# Cross-correlation averaging of phase noise

Two phase detectors observe the same oscillator. Each adds noise of its own, and the two noises are independent. This guide derives how far averaging the cross-spectrum suppresses that added noise. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The channel outputs are phases in radians,

$$x(t)=c(t)+a(t),\qquad y(t)=c(t)+b(t),$$

where $c$ is the oscillator's phase fluctuation and $a$, $b$ are the noises of the channels. The premises are:

- **P1.** $a$ and $b$ are real, zero-mean, white Gaussian noises with the same one-sided density $S_n$, in rad²/Hz.
- **P2.** $a$, $b$ and $c$ are mutually independent.
- **P3.** The record is cut into $M$ disjoint segments of length $T$. The analysis frequency is $f=k/T$ with $k$ a positive integer.

A one-sided density $S_n$ corresponds to a two-sided density $S_n/2$, so P1 means

$$E[a(t)a(t')]=\frac{S_n}{2}\,\delta(t-t'),$$

and likewise for $b$. Here $E$ denotes the average over many repetitions of the measurement.

In segment $m$, define the Fourier coefficient

$$A_m=\sqrt{\frac{2}{T}}\int_{(m-1)T}^{mT}a(t)\,e^{-2\pi i f t}\,dt,$$

and define $B_m$, $C_m$, $X_m$, $Y_m$ from $b$, $c$, $x$, $y$ in the same way. Linearity gives $X_m=C_m+A_m$ and $Y_m=C_m+B_m$. The averaged cross-spectrum is

$$\bar S=\frac1M\sum_{m=1}^{M}Y_mX_m^*.$$

The complex products are averaged first. The magnitude is taken afterwards.

## 2. Statistics of one channel's coefficients

**Predict:** what is $E|A_m|^2$, given the prefactor $\sqrt{2/T}$?

Insert the delta correlation. For two different segments the times never coincide inside the integrals, so the result vanishes. For the same segment one integral remains:

$$E[A_mA_n^*]=\frac2T\cdot\frac{S_n}{2}\,\delta_{mn}\int_{(m-1)T}^{mT}dt=S_n\,\delta_{mn}.$$

The prefactor was chosen so that $|A_m|^2$ has the one-sided density as its mean.

Without the complex conjugate, the exponentials add instead of cancelling:

$$E[A_mA_n]=\frac{S_n}{T}\,\delta_{mn}\int_{(m-1)T}^{mT}e^{-4\pi i k t/T}\,dt=0,$$

because the integrand runs through $2k$ whole periods.

Write $A_m=p+iq$. The condition $E[A_m^2]=0$ says $E[p^2]=E[q^2]$ and $E[pq]=0$. With $E|A_m|^2=S_n$, each part has variance $S_n/2$. The coefficients are linear functionals of a Gaussian process, so they are jointly Gaussian, and vanishing correlations then imply independence. Hence:

- coefficients of different segments are independent;
- each has the probability density $e^{-|A|^2/S_n}/(\pi S_n)$ in the complex plane;
- $|A_m|^2$ is exponentially distributed with mean $S_n$.

The same statements hold for $B_m$.

## 3. The residual of the average

First set $c=0$, so that $\bar S$ contains channel noise alone:

$$\bar S=\frac1M\sum_m B_mA_m^*.$$

**Predict:** what is the mean of $\bar S$? Does a zero mean imply a zero reading?

Independence of the channels gives $E[B_mA_m^*]=E[B_m]\,E[A_m^*]=0$, so $E[\bar S]=0$ for every $M$. A single measurement still yields a random complex number. Its size follows from the mean square:

$$E|\bar S|^2=\frac1{M^2}\sum_{m,n}E[B_mA_m^*B_n^*A_n].$$

Because $a$ and $b$ are independent, each term factors:

$$E[B_mA_m^*B_n^*A_n]=E[B_mB_n^*]\,E[A_nA_m^*]=S_n^2\,\delta_{mn}.$$

**Predict:** how many of the $M^2$ terms survive?

The $M$ diagonal terms survive, each equal to $S_n^2$. Therefore

$$E|\bar S|^2=\frac{M S_n^2}{M^2}=\frac{S_n^2}{M},$$

and the root-mean-square (rms) residual is

$$\boxed{\;S_{\rm res}\equiv\sqrt{E|\bar S|^2}=\frac{S_n}{\sqrt M}\;}$$

**Check your understanding.** Suppose one channel is fed to both inputs, so that $B_m=A_m$. What does averaging do?

The average becomes $\frac1M\sum_m|A_m|^2$, whose mean is $S_n$ for every $M$. Its noise contribution does not average away. The suppression comes from the random relative phase of two independent coefficients.

## 4. The law in decibels

Levels are defined as $10\log_{10}[S/(1\ \text{rad}^2/\text{Hz})]$. The factor is 10 because $S$ is a density of squared phase.

**Predict:** does the residual fall by $10\log_{10}M$ or by $5\log_{10}M$ decibels?

Relative to the level of one channel, the fall is

$$10\log_{10}\frac{S_n}{S_n/\sqrt M}=10\log_{10}\sqrt M=5\log_{10}M .$$

Ten times as many averages lower the rms residual by 5 dB, and a hundred times as many lower it by 10 dB. If levels are quoted as $\mathcal L(f)=S(f)/2$, every density is halved, the factor cancels in the ratio, and the fall is the same.

## 5. The real part alone

The real part of $\bar S$ can be read instead of its magnitude.

**Predict:** does this change the dependence on $M$?

Repeat the double sum without conjugating the second factor:

$$E[\bar S^2]=\frac1{M^2}\sum_{m,n}E[B_mB_n]\,E[A_m^*A_n^*]=0 .$$

As in section 2, a vanishing mean square of a complex variable means that its real and imaginary parts have equal variances. They share $S_n^2/M$, so

$$\sqrt{E[(\mathrm{Re}\,\bar S)^2]}=\frac{S_n}{\sqrt{2M}} .$$

This lies 1.51 dB below the rms magnitude at every $M$. The fall with $M$ is again $5\log_{10}M$.

## 6. The mean of the displayed magnitude

If many readings of $|\bar S|$ are averaged, the result is $E|\bar S|$, which differs from the rms value. It can be found in closed form.

**Step 1: hold the $A_m$ fixed.** Then $\sum_m B_mA_m^*$ is a weighted sum of independent complex Gaussians. It is itself complex Gaussian, with mean square

$$v=S_n\,G,\qquad G=\sum_{m=1}^{M}|A_m|^2 .$$

The magnitude $r$ of such a variable has density $(2r/v)\,e^{-r^2/v}$, and its mean is

$$\int_0^\infty r\,\frac{2r}{v}\,e^{-r^2/v}\,dr=\frac{\sqrt{\pi v}}{2}.$$

**Step 2: average over the $A_m$.** $G$ is a sum of $M$ independent exponential variables of mean $S_n$. Each further convolution integrates a power $G^{M-1}/(M-1)!$ to $G^M/M!$, so by induction the density of $G$ is

$$\frac{G^{M-1}e^{-G/S_n}}{S_n^M\,\Gamma(M)} .$$

**Predict:** which gamma function appears when $\sqrt G$ is averaged with this density?

The power of $G$ rises from $M-1$ to $M-\tfrac12$, which gives $E[\sqrt G]=\sqrt{S_n}\,\Gamma(M+\tfrac12)/\Gamma(M)$. Multiply by $\sqrt{\pi S_n}/2$, divide by $M$, and use $M\,\Gamma(M)=\Gamma(M+1)$:

$$E|\bar S|=\frac{\sqrt\pi}{2}\,S_n\,\frac{\Gamma(M+\frac12)}{\Gamma(M+1)} .$$

**Step 3: find the behaviour at large $M$.** The gamma function is log-convex on the positive axis. Applied at two midpoints, this gives

$$\Gamma(M+\tfrac12)^2\le\Gamma(M)\,\Gamma(M+1)=\frac{\Gamma(M+1)^2}{M},$$

$$\Gamma(M+1)^2\le\Gamma(M+\tfrac12)\,\Gamma(M+\tfrac32)=(M+\tfrac12)\,\Gamma(M+\tfrac12)^2 .$$

Together they enclose the mean magnitude:

$$\frac{\sqrt\pi}{2}\,\frac{S_n}{\sqrt{M+\frac12}}\;\le\;E|\bar S|\;\le\;\frac{\sqrt\pi}{2}\,\frac{S_n}{\sqrt M}.$$

The mean magnitude therefore approaches $\sqrt\pi/2$ times the rms residual as $M$ grows, an offset of 0.525 dB below it. Under the premises used, the rms residual obeys the $5\log_{10}M$ law at every $M$. The mean magnitude obeys it asymptotically, for the ratio between two large values of $M$.

## 7. Restoring the oscillator

Now let $c$ be present, with one further premise:

- **P4.** The $C_m$ are independent between segments and complex Gaussian, with zero mean, $E[C_m^2]=0$ and $E|C_m|^2=S_c$.

$S_c$ is the oscillator's phase-noise density at $f$ as measured with these segments.

**Predict:** which of the four products in $(C_m+B_m)(C_m+A_m)^*$ has a nonzero mean?

By P2, three of them average to zero. The product $|C_m|^2$ remains, so

$$E[\bar S]=S_c .$$

The channel noise leaves no bias in the complex average. It does contribute scatter. To find the scatter, hold $C_m$ fixed. The cross terms vanish because $E[A_m]=0$, so

$$E\big[|C_m+A_m|^2\,\big|\,C_m\big]=|C_m|^2+S_n ,$$

with the same result for $B_m$. At fixed $C_m$ the two channels are independent, so the mean of the product is the product of the means. Let $w=|C_m|^2$, which is exponentially distributed with $E[w]=S_c$ and $E[w^2]=2S_c^2$. Then

$$E|Y_mX_m^*|^2=E[(w+S_n)^2]=2S_c^2+2S_cS_n+S_n^2 .$$

Subtract the squared mean $S_c^2$. What remains is the variance of one product, a perfect square:

$$E|Y_mX_m^*-S_c|^2=(S_c+S_n)^2 .$$

The segments are independent, so averaging $M$ of them divides the variance by $M$:

$$\sqrt{E|\bar S-S_c|^2}=\frac{S_c+S_n}{\sqrt M}.$$

Setting $S_c=0$ recovers the boxed result. Adding the squared mean back gives the rms reading,

$$\sqrt{E|\bar S|^2}=\sqrt{S_c^2+\frac{(S_c+S_n)^2}{M}} .$$

As $M$ grows, this tends to $S_c$. The reading stops falling once it reaches the oscillator's own noise, while the scatter continues to shrink as $1/\sqrt M$.

## 8. What averaging cannot remove

Let a disturbance with coefficients $D_m$ reach both channels. It is independent of $a$, $b$ and $c$, and has zero mean and density $S_d$.

**Predict:** what happens to $E[\bar S]$ if $D_m$ enters both channels with the same sign? With opposite signs?

For equal signs the shared part is $C_m+D_m$ in both channels, and

$$E[\bar S]=E|C_m+D_m|^2=S_c+S_d .$$

For opposite signs,

$$E[\bar S]=E[(C_m-D_m)(C_m+D_m)^*]=S_c-S_d .$$

Neither result contains $M$. The $5\log_{10}M$ law concerns the independent part of the instrument noise, and premise P2 is what excludes a shared part.

## 9. Numerical illustration

Consider a model of a 10 GHz oscillator stabilised by a sapphire-loaded resonator, measured at an offset of 10 kHz from the carrier. The segments last 1 ms, so $k=fT=$ 10, a whole number as P3 requires.

Two densities are assumed. Each channel's noise lies 160 dB below 1 rad²/Hz, and the oscillator's phase noise lies 175 dB below 1 rad²/Hz. The resonator enters the calculation through the second value. In linear units,

- $S_n$ = 1.00 × 10⁻¹⁶ rad²/Hz,
- $S_c$ = 3.16 × 10⁻¹⁸ rad²/Hz.

The aim is an rms channel residual 10 dB below the oscillator's noise.

**Predict:** by how many decibels must averaging lower the channel noise?

It must bridge the gap between the two densities and then supply the margin, a total of 25 dB. Setting $5\log_{10}M$ equal to this total gives

$$M=10^{\,(\text{total in dB})/5},$$

which is $M=$ 1.00 × 10⁵. With disjoint segments the measurement lasts $MT=$ 100 s.

The table follows the averaging. The second column is the level of $S_n/\sqrt M$. The third is the level of the rms reading from section 7, with the oscillator present. Both are in dB relative to 1 rad²/Hz.

| $M$ | Channel residual | Rms reading |
|---|---|---|
| 1 | -160.0 | -159.9 |
| 1000 | -175.0 | -173.4 |
| 1.00 × 10⁵ | -185.0 | -175.0 |

At the last row the relative rms scatter of the complex estimate is

$$\frac{S_c+S_n}{S_c\sqrt M},$$

which equals 10.3 percent.

The plot below shows the two levels of the table as continuous functions of $M$, with the channel noise held at 160 dB and the oscillator's noise at 175 dB below 1 rad²/Hz. The channel residual falls along a straight line and crosses the oscillator's level at $M=$ 1000. The rms reading follows it at first, then bends away and levels off at the oscillator's own noise.

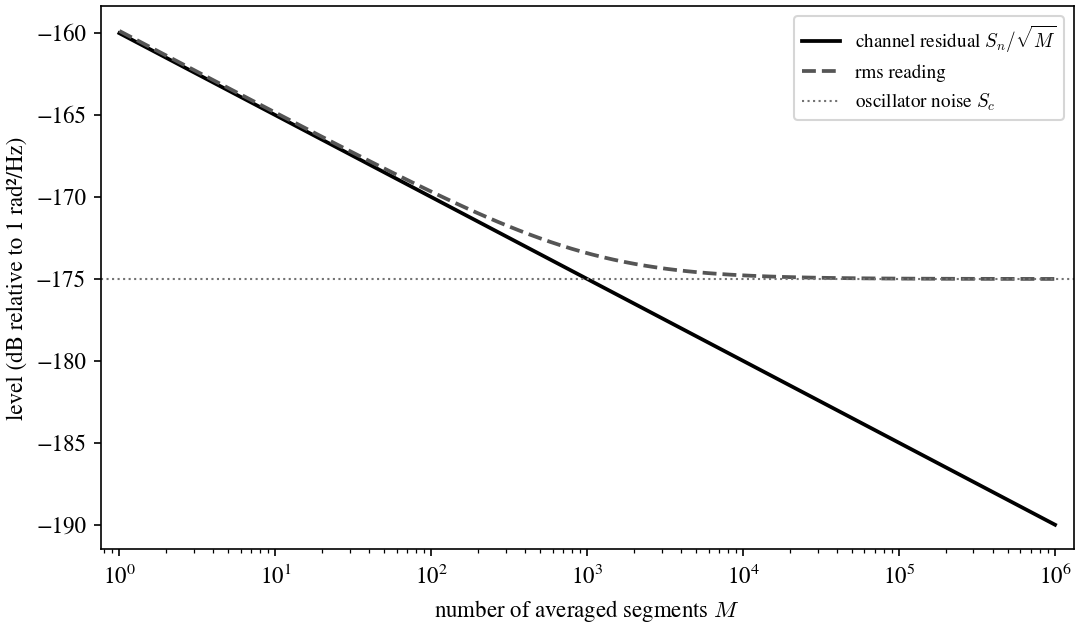

The residual can also be expressed as a timing fluctuation. A phase $\varphi$ at carrier frequency $\nu_0$ corresponds to a time shift $\varphi/(2\pi\nu_0)$, so the density is divided by $(2\pi\nu_0)^2$. The final channel residual of 3.16 × 10⁻¹⁹ rad²/Hz thus corresponds to a timing density of 8.01 × 10⁻⁴¹ s²/Hz for this model oscillator.